# Capillary bridge force at fixed liquid volume

## Problem

A spherical silica particle of diameter 1000 nm sits on a flat silica surface. A rinse has left a water bridge of volume $V$ = 160000 nm³ around the point of closest approach.

**Model data**

| Quantity | Value | Status |
|---|---|---|
| Particle radius $R$ | 500 nm | half the given diameter |
| Bridge volume $V$ | 160000 nm³ | given |
| Surface tension $\gamma$ | 0.07 N/m | assumed |
| Contact angle on particle $\theta_1$ | 20° | assumed |
| Contact angle on flat $\theta_2$ | 30° | assumed |
| Gaps $D$ | 0, 2, 5 and 10 nm | given |

The numerical results belong to this model, because $\gamma$, $\theta_1$ and $\theta_2$ are assumed.

**Premises**

- Both solids are smooth and rigid. Gravity is left out.
- The liquid neither evaporates nor condenses while the gap changes, so $V$ is fixed.
- The contact lines move freely at fixed angles, with $\theta_1+\theta_2<180°$.
- The liquid stays continuous under tension.
- The bridge is thin: its edge height $H$ is small compared with its radius $a$. Results are to leading order in $H/a$.
- $F$ is the capillary force alone, counted positive when it attracts.

**Tasks**

1. Derive $F(D)$ at fixed $V$.
2. Find the force, bridge radius and suction at contact.
3. Find the force at the three nonzero gaps, and the gap at which it has fallen to half its contact value.
4. Find the work done against the bridge from contact to $D$ = 10 nm.
5. The volume is reduced to $V/4$ and then held fixed. Find the new force at contact and at $D$ = 5 nm.

## Solution

### 1. Force law

**Geometry.** Let $r$ be the distance from the axis. For $r\ll R$ the height between flat and sphere is

$$h(r)=D+\frac{r^2}{2R}.$$

At the edge, $r=a$ and $h=H$, so

$$a^2=2R(H-D).$$

**Volume.** Fill the gap out to $r=a$:

$$V=\int_0^a 2\pi r\,h(r)\,dr=\pi a^2D+\frac{\pi a^4}{4R}.$$

Insert $a^2$:

$$V=2\pi R(H-D)D+\pi R(H-D)^2=\pi R\,(H^2-D^2).$$

Define the length $s$, which is the edge height at contact:

$$s=\sqrt{\frac{V}{\pi R}},\qquad H=\sqrt{D^2+s^2}.$$

Units: m³/m = m², so $s$ is a length.

**Suction.** Near the edge the two walls are parallel to leading order. The meniscus section is then a circular arc of radius $\rho$. Follow it upward from the flat, and let $\varphi$ be the angle between its tangent and the inward horizontal direction. This angle runs from $\theta_2$ to $\pi-\theta_1$. A step along the arc rises by $\rho\sin\varphi\,d\varphi$, hence

$$H=\int_{\theta_2}^{\pi-\theta_1}\rho\sin\varphi\,d\varphi=\rho\,c,\qquad c=\cos\theta_1+\cos\theta_2.$$

The Young–Laplace law puts the liquid pressure below the ambient pressure by

$$\Delta p=\frac{\gamma}{\rho}=\frac{\gamma c}{H}.$$

**Force.** The suction acts on the area $\pi a^2$:

$$F=\pi a^2\,\Delta p=2\pi R(H-D)\,\frac{\gamma c}{H}.$$

Therefore

$$\boxed{F(D)=2\pi R\gamma(\cos\theta_1+\cos\theta_2)\left[1-\frac{D}{\sqrt{D^2+V/(\pi R)}}\right]}$$

Units: m × N/m = N; the bracket is a pure number.

**Order of the dropped terms.**

- The curvature around the axis is of order $1/a$. Relative to $c/H$ this is of order $H/(ac)$.
- The vertical pull of surface tension along the contact line on the flat is $2\pi a\gamma\sin\theta_2$. Relative to $\pi a^2\gamma c/H$ it is $2\sin\theta_2\,H/(ac)$.
- The slope of the sphere at the edge is $a/R=2(H-D)/a\le 2H/a$.

With $c$ of order one, each is of first order in $H/a$ or smaller.

**Check by energy.** By Young's equation, wetting an area $\pi a^2$ on each solid changes the surface energy by $-\gamma c\,\pi a^2$. The free liquid surface has an area of order $2\pi aH$, so its energy is smaller by order $H/a$ and is dropped. Thus, up to a constant,

$$U(D)=-2\pi R\gamma c\left(\sqrt{D^2+s^2}-D\right).$$

The pull needed to hold the gap is

$$\frac{dU}{dD}=2\pi R\gamma c\left(1-\frac{D}{\sqrt{D^2+s^2}}\right),$$

which is the boxed force. The derivative is taken at fixed $V$, hence at fixed $s$.

### 2. Contact

Angle factor: $c$ = cos 20° + cos 30° = 1.81.

Set $D=0$ in the boxed formula:

$$F_0=2\pi R\gamma c.$$

$F_0$ = 2π × (5.00 × 10⁻⁷ m) × (0.07 N/m) × 1.81 = **3.97 × 10⁻⁷ N**.

Edge height at contact:

$s=\sqrt{V/(\pi R)}$ = √[(160000 nm³)/(π × 500 nm)] = 10.1 nm.

Bridge radius:

$a_0=\sqrt{2Rs}$ = √[2 × (500 nm) × (10.1 nm)] = **100 nm**.

Suction:

$\Delta p_0=\gamma c/s$ = (0.07 N/m) × 1.81 / (1.01 × 10⁻⁸ m) = **1.25 × 10⁷ Pa**.

**Why $V$ cancels.** The area is $\pi a_0^2=2\pi Rs\propto\sqrt V$. The suction is $\gamma c/s\propto1/\sqrt V$. Their product does not depend on $V$ as long as the bridge is thin.

### 3. Finite gap

Use $H=\sqrt{D^2+s^2}$, $a=\sqrt{2R(H-D)}$ and $F=F_0(1-D/H)$.

| $D$ (nm) | $H$ (nm) | $a$ (nm) | $H/a$ | $F/F_0$ | $F$ (N) |
|---|---|---|---|---|---|
| 0 | 10.1 | 100 | 0.100 | 1 | 3.97 × 10⁻⁷ |
| 2 | 10.3 | 91.0 | 0.113 | 0.806 | 3.20 × 10⁻⁷ |
| 5 | 11.3 | 79.1 | 0.142 | 0.556 | 2.21 × 10⁻⁷ |
| 10 | 14.2 | 64.9 | 0.219 | 0.296 | 1.18 × 10⁻⁷ |

As $D$ grows, $H$ rises and $a$ shrinks, so $H/a$ rises. Over the whole interval it stays below 1/4.

**Half-force gap.** Require $D/H=1/2$:

$$4D^2=D^2+s^2\quad\Rightarrow\quad D_{1/2}=\frac{s}{\sqrt3}=\sqrt{\frac{V}{3\pi R}}.$$

$D_{1/2}$ = (10.1 nm)/√3 = **5.83 nm**.

The volume sets the range of the force, not its contact value.

**Slope.** Differentiate at fixed $s$:

$$\frac{dF}{dD}=-F_0\,\frac{s^2}{(D^2+s^2)^{3/2}}<0.$$

The force is largest at contact. A steady normal pull greater than $F_0$ therefore exceeds the bridge force at every gap to which the model applies.

### 4. Work against the bridge

Integrate the force from contact to $D$:

$$W(D)=F_0\int_0^D\left(1-\frac{x}{\sqrt{x^2+s^2}}\right)dx=F_0\left(D+s-\sqrt{D^2+s^2}\right).$$

For $D$ = 10 nm the length in the bracket is

10 nm + 10.1 nm − 14.2 nm = 5.88 nm.

Thus

$W$ = (3.97 × 10⁻⁷ N) × (5.88 × 10⁻⁹ m) = **2.34 × 10⁻¹⁵ J**.

The same value follows from the loss of wetted area, $W=\gamma c\,\pi(a_0^2-a^2)$. Units: N/m × m² = N m = J.

### 5. Reduced volume

The new volume is $V/4$ = 40000 nm³. Since $s\propto\sqrt V$, the new length is $s'=s/2$ = 5.05 nm.

**At contact.** The area halves and the suction doubles, to 2.50 × 10⁷ Pa. The force stays at **3.97 × 10⁻⁷ N**.

**At $D$ = 5 nm.** The new edge height is

$H'=\sqrt{D^2+s'^2}$ = √[(5 nm)² + (5.05 nm)²] = 7.10 nm.

The force is

$F'$ = (3.97 × 10⁻⁷ N) × [1 − (5 nm)/(7.10 nm)] = **1.18 × 10⁻⁷ N**.

Before the reduction it was 2.21 × 10⁻⁷ N at this gap. The ratio $H'/a'$ is 0.155, again below 1/4.

Loss of liquid thus leaves the contact force unchanged but weakens the force across a finite gap. For $D>0$ and $s\ll D$, expansion of the bracket gives

$$F\simeq F_0\,\frac{s^2}{2D^2}=\frac{\gamma c\,V}{D^2},$$

provided that the bridge is still thin. In this limit the force is proportional to the remaining volume.

Both curves start from the same contact force, but the one for $V/4$ falls faster and reaches half of $F_0$ at 2.91 nm instead of 5.83 nm. Plotted is $F/F_0$ against the gap $D$ for $V$ = 160000 nm³ and for $V/4$, each volume held fixed, with $R$ = 500 nm.

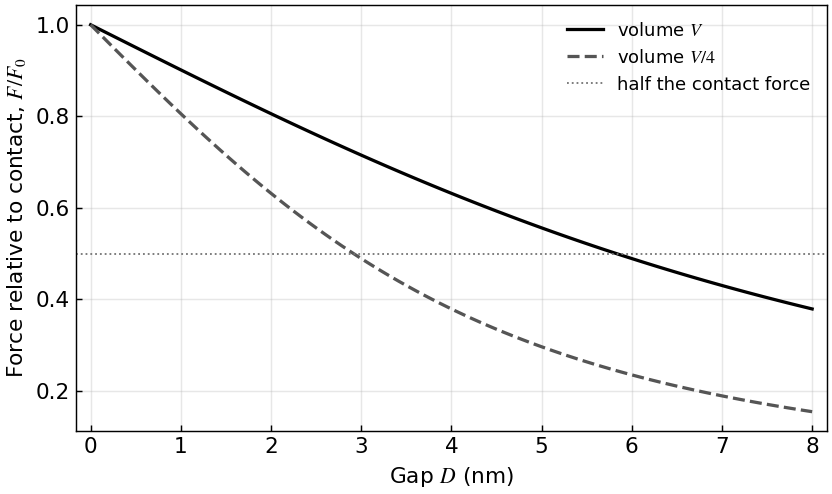

## Results

| Quantity | Value |
|---|---|
| Contact force, for $V$ and for $V/4$ | 3.97 × 10⁻⁷ N |
| Half-force gap for $V$ | 5.83 nm |
| Work from contact to 10 nm for $V$ | 2.34 × 10⁻¹⁵ J |
| Force at 5 nm for $V$ | 2.21 × 10⁻⁷ N |
| Force at 5 nm for $V/4$ | 1.18 × 10⁻⁷ N |